SOLUTION KEY: FOUR SILICA POLYMORPHS IN THE p–T PLANE

Data. The values for model SiO₂ polymorphs 1–4 were made for this exercise and rounded. Here v_i = V_i − V_1 is a molar volume difference, and p_i(T) is the pressure at which i and 1 have equal Gibbs energy, even if another phase is more stable.

i | v_i (cm³/mol) | p_i(1400 K) (GPa) | p_i(2000 K) (GPa)
2 | −2.1 | 2.61 | 2.89
3 | 3.0 | 0.31 | 1.48
4 | 2.6 | 0.09 | 3.12

Each pressure errs by at most e = 0.02 GPa. Temperatures and v_i are taken as exact, and molar volumes and entropies as constant. Find the entropies, energies, triple points and phase net.

1. Counting
With C components, φ coexisting phases have variance F = C + 2 − φ. Thus n phases give binomial(n, C+2−F) assemblages of variance F. For n = C+3 there are C+3 invariant points and (C+3)(C+2)/2 univariant lines. A line lacks two phases; adding either gives an invariant point, so each line joins two points. Here C = 1: 4 points, 6 lines.

2. Possible nets
Let τ = T − T_a, with T_a = 1400 K, and G_i = g_i + v_i p − s_i τ. Let any C of the composition vectors x_i be independent. Generically, one relation λ (up to a factor) satisfies
Σλ_i x_i = 0, Σλ_i v_i = 0, Σλ_i s_i = 0, with every λ_i ≠ 0.
Take D = Σλ_i g_i ≠ 0 and choose the sign of λ so that D > 0.

At point [k], where phase k is absent, the others satisfy G_i = μ·x_i. With R_k = G_k − μ·x_k, summation gives λ_k R_k = D. So [k] is stable exactly when λ_k > 0. A net is here the list of stable points.

The condition Σλ_i x_i = 0 leaves a three-dimensional space. In it the N = C+3 planes λ_k = 0 cut the unit sphere in N great circles, no three through one point. They have N(N−1) crossings and 2N(N−1) arcs, hence by Euler's formula N(N−1)+2 regions. Each region occurs, since v, s and g can be chosen to fit any λ in it. The number of nets is (C+2)(C+3)+2, here 14.

3. Parameters
Measure G from phase 1, so g_1 = v_1 = s_1 = 0. With Δ = T_b − T_a, where T_b = 2000 K, G_i = 0 on p_i(T) gives
s_i = v_i[p_i(T_b) − p_i(T_a)]/Δ, error ≤ 2|v_i|e/Δ;
g_i = −v_i p_i(T_a), error ≤ |v_i|e.

i | s_i (J/(mol K)) | g_i (kJ/mol)
2 | -0.98 ± 0.14 | 5.48 ± 0.04
3 | 5.85 ± 0.20 | -0.93 ± 0.06
4 | 13.13 ± 0.17 | -0.23 ± 0.05

4. Two triple points
Let b_i = s_i/v_i. Lines p_i and p_4 (i = 3, 2) cross at
T = T_a + [p_i(T_a) − p_4(T_a)]/(b_4 − b_i).
Between T_a and T_b each line errs by at most e, and the difference p_i − p_4 by at most 2e. At both ends this difference exceeds 2e in size, with opposite signs, so the true crossing also lies between them. Hence
δT ≤ 2e/(b_4 − b_i), δp ≤ e + b_i δT.

[2], phases 1, 3, 4: T = 1471 ± 13 K, p = 0.45 ± 0.05 GPa.
[3], phases 1, 2, 4: T = 1950 ± 9 K, p = 2.87 ± 0.02 GPa.

5. The net
For C = 1 the relation is
λ_2 = v_3 s_4 − v_4 s_3, λ_3 = v_4 s_2 − v_2 s_4, λ_4 = v_2 s_3 − v_3 s_2, λ_1 = −(λ_2 + λ_3 + λ_4).
Each λ_k is linear in the s_i, so its error bound is the sum of the s_i bounds times the moduli of their coefficients. In J cm³/(mol² K):

λ_1 = -39.9 ± 1.9
λ_2 = 24.2 ± 1.0
λ_3 = 25.0 ± 0.7
λ_4 = -9.3 ± 0.8

No sign can change within the bounds. At [2] the pressure lies below p_2 even with all errors included; since v_2 < 0, R_2 = v_2(p − p_2) > 0, and D = λ_2 R_2 > 0.

Answer: [2] and [3] are stable, [1] and [4] metastable. Along line 1–4 the excess energies of phases 2 and 3 are linear and positive between [2] and [3], so this segment is stable and joins the two points. The stated data errors leave this choice among the 14 nets unchanged.

Between [2] and [3], p_4 lies above p_3 and below p_2, as the plot of the three lines p_i(T) from 1400 K to 2000 K shows for the tabulated pressures, with molar volumes and entropies constant. Since v_3 > 0 and v_2 < 0, phases 3 and 2 both have positive excess energies on this segment of line 1–4.

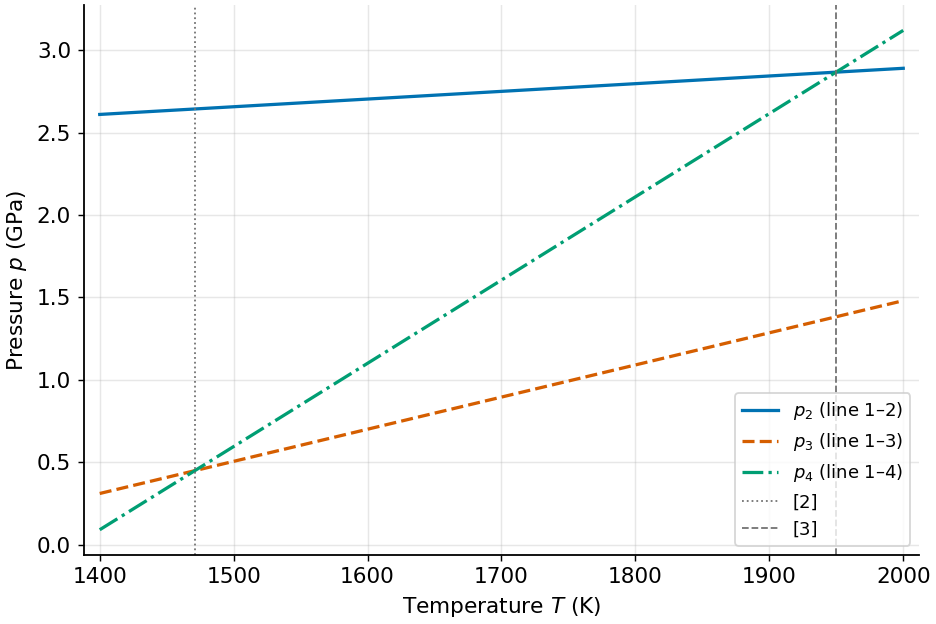

